Appendix: Logarithmic charging from a flat distribution of capture barriers – limits and scaling

1. Model and conventions

Constant gate stress starts at t = 0 with all traps empty. Each trap captures one elementary charge by a first-order process and does not emit it. A trap with barrier E has the capture time

τ(E) = τ₀ exp(E/kT),

with τ₀ independent of T. The barriers fill the interval B₁ ≤ E ≤ B₂, with B₁ ≥ 0, at constant density. ΔV is the magnitude of the threshold shift, and D is the shift per unit barrier energy when the traps are full. Then

ΔV(t) = D ∫ from B₁ to B₂ of {1 − exp[−t/τ(E)]} dE.

The traps form a sheet at the channel side of an oxide of thickness d and relative permittivity κ. With g traps per area and energy, division of their charge by the oxide capacitance per area gives D = q g d/(κε₀), where q is the elementary charge.

2. Dimensional analysis

The seven quantities ΔV, D, kT, B₁, B₂, t and τ₀ contain three independent dimensions: voltage, energy and time. They therefore form four dimensionless groups: ΔV/(D kT), t/τ₀, B₁/kT and B₂/kT. The integral removes one more. Define

v = ΔV/(D kT), W = B₂ − B₁, w = W/kT,
τ₁ = τ(B₁), τ₂ = τ(B₂), x₁ = t/τ₁, x₂ = t/τ₂ = x₁ e^(−w).

The substitution s = t/τ(E), with dE = −kT ds/s, gives

v = Ein(x₁) − Ein(x₂), Ein(x) = ∫ from 0 to x of (1 − e^(−s))/s ds.

Thus v depends on x₁ and w alone. Raising both barrier edges by δ is equivalent to dividing t by exp(δ/kT).

Two forms of Ein supply the limits. Expansion of the integrand gives Ein(x) = x − x²/4 + … for small x. Splitting the integral at s = 1 gives

Ein(x) = ln x + γ + E₁(x), E₁(x) = ∫ from x to ∞ of e^(−s)/s ds,

where γ is Euler's constant. Integration by parts gives E₁(x) = (e^(−x)/x)(1 − 1/x + …) for large x.

3. Regimes in time

Early, x₁ ≪ 1:
v = (x₁ − x₂) − (x₁² − x₂²)/4 + …
The shift is linear in time, and its leading correction is negative.

Intermediate, x₁ ≫ 1 and x₂ ≪ 1:
v = ln(t/τ₁) + γ − x₂ + E₁(x₁) + …
The leading law is therefore

ΔV = D kT [ln(t/τ₁) + γ] = D {kT [ln(t/τ₀) + γ] − B₁},

with slope ln 10 · D kT per decade of time. A sharp front that fills every trap with τ < t gives the same slope but omits the offset γ D kT. The equivalent sharp front, which reproduces the leading law, lies at

E_f = kT [ln(t/τ₀) + γ].

Late, x₂ ≫ 1:
v = w − E₁(x₂) + E₁(x₁), so ΔV = D W − D kT e^(−x₂)/x₂ + …

The logarithmic line meets zero at t = τ₁ e^(−γ) and the saturation value D W at t = τ₂ e^(−γ). These two times define the crossovers. Their ratio is e^w, so the logarithmic regime spans w/ln 10 decades. For w ≫ 1 the early line v = x₁ does not intersect the logarithmic line: their difference x₁ − ln x₁ − γ has its minimum, 1 − γ, at x₁ = 1.

4. Regimes in barrier width

Differentiation gives the local slope

dv/d ln t = e^(−x₂) − e^(−x₁).

Its maximum satisfies x₁e^(−x₁) = x₂e^(−x₂), hence x₁ = w/(1 − e^(−w)). The maximum slope is

s_max = (1 − e^(−w)) exp[−w/(e^w − 1)].

For w ≫ 1, s_max = 1 − (1 + w)e^(−w) + …; for w ≪ 1, s_max tends to w/e. The value 1/2 is reached at w = 1.48, which serves as the crossover between single-barrier and logarithmic charging.

For a narrow distribution, let x_m = t/τ(B_m) with B_m = (B₁ + B₂)/2. A Taylor expansion about the midpoint gives

v = w(1 − e^(−x_m)) + (w³/24) x_m(1 − x_m)e^(−x_m) + …

The first term is single-exponential charging. In the opposite limit, B₂ → ∞ at fixed B₁, v tends to Ein(x₁) with leading correction −x₂.

5. Regimes in temperature, τ₀ and barrier edges

At fixed t and B₁ > 0, cooling makes x₁ small and w large:

ΔV = D kT (t/τ₀) exp(−B₁/kT) [1 − x₁/4 − e^(−w) + …].

While E_f lies inside the distribution, several kT from either edge, the shift is linear in T with slope D k[ln(t/τ₀) + γ]. Its corrections are those of the intermediate time regime. For t > τ₀ the line meets zero and D W at

T₁ = B₁/{k[ln(t/τ₀) + γ]}, T₂ = B₂/{k[ln(t/τ₀) + γ]}.

In the formal limit T → ∞ at fixed θ = t/τ₀,

ΔV = D W [1 − e^(−θ) − θe^(−θ) B_m/kT + …].

The prefactor τ₀ enters through t/τ₀, so small τ₀ is the late regime and large τ₀ the early one. The crossovers in t, T, τ₀, B₁ and B₂ share one condition: E_f = B₁ at the onset and E_f = B₂ at saturation.

6. Oxide thickness and lifetime

With g, τ₀ and the barrier edges held fixed, ΔV is proportional to d at every time. The time t_c to reach a criterion ΔV_c has regimes in d, because

v_c = ΔV_c/(D kT) = d*/d, d* = κε₀ΔV_c/(q g kT).

Take w ≫ 1.

Thick, d ≫ d*: inversion of the early series gives t_c = τ₁(v_c + v_c²/4 + …).

Intermediate, v_c ≫ 1 and w − v_c ≫ 1: inversion of the logarithmic law gives
ln(t_c/τ₁) = v_c − γ + e^(v_c − γ − w) − E₁(e^(v_c − γ)) + …

Thin, d ≤ d*/w: the criterion is not reached at any finite time, since v < w.

The crossovers are d = d* and d = d*/w.

7. Numbers for a model power MOSFET with a thick gate oxide at 150 °C

The assumed parameters are d = 100 nm, κ = 4, g = 10¹¹ cm⁻² eV⁻¹, τ₀ = 10⁻⁹ s, B₁ = 0.5 eV and B₂ = 1.5 eV. The results belong to this model.

Thermal energy kT: 36.5 meV
Reduced width w: 27.4
Shift per barrier energy D: 0.452 V/eV
Voltage scale D kT: 16.5 mV
Slope per decade: 38.0 mV
Offset γ D kT: 9.52 mV
Saturation shift D W: 452 mV
Onset time τ₁e^(−γ): 5.06 × 10⁻⁴ s
Saturation time τ₂e^(−γ): 4.12 × 10⁸ s
Logarithmic span: 11.9 decades

After a stress of 10⁴ s the full integral gives ΔV = 277 mV. At this time T₁ = 190 K and T₂ = 571 K, so the operating temperature lies between the crossovers. The logarithmic law gives a temperature slope of 1.19 mV/K.

After 3 × 10⁸ s, x₂ = 0.409. The logarithmic law gives 447 mV and the full integral 441 mV. The difference, D kT Ein(x₂) = 6.12 mV, is the effect of the upper barrier edge.

The full integral follows the straight logarithmic line over most of the span between onset and saturation, and bends away from it at both ends. The curves show ΔV against stress time at 150 °C, with the oxide and trap parameters held at their assumed values. The vertical lines mark τ₁e^(−γ) and τ₂e^(−γ), where the logarithmic line meets zero and D W.

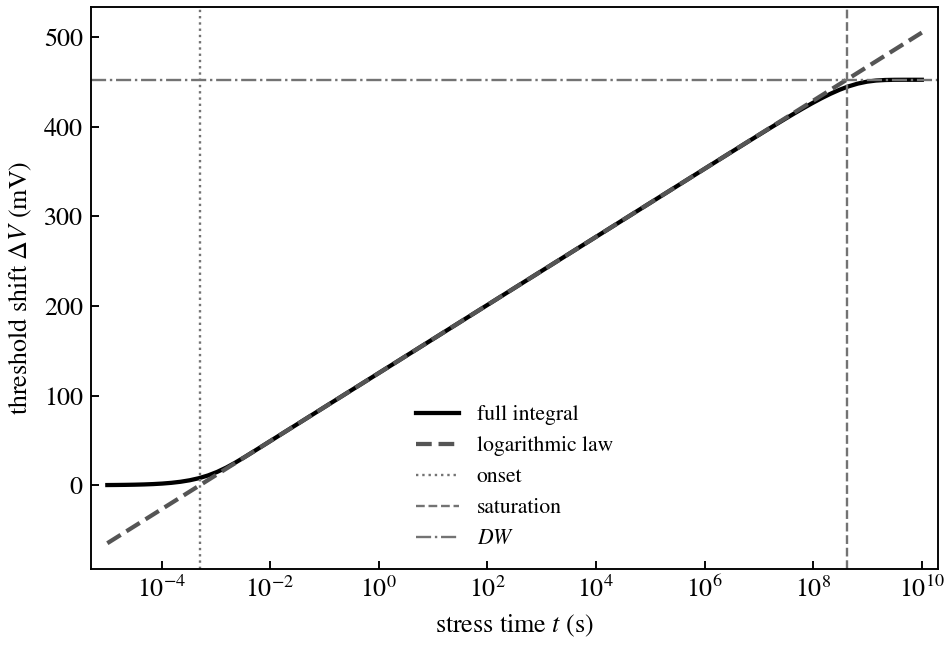

For a criterion ΔV_c = 100 mV, the thickness crossovers are d* = 606 nm and d*/w = 22.1 nm. The model oxide lies between them, and the leading logarithmic law gives t_c = 0.217 s.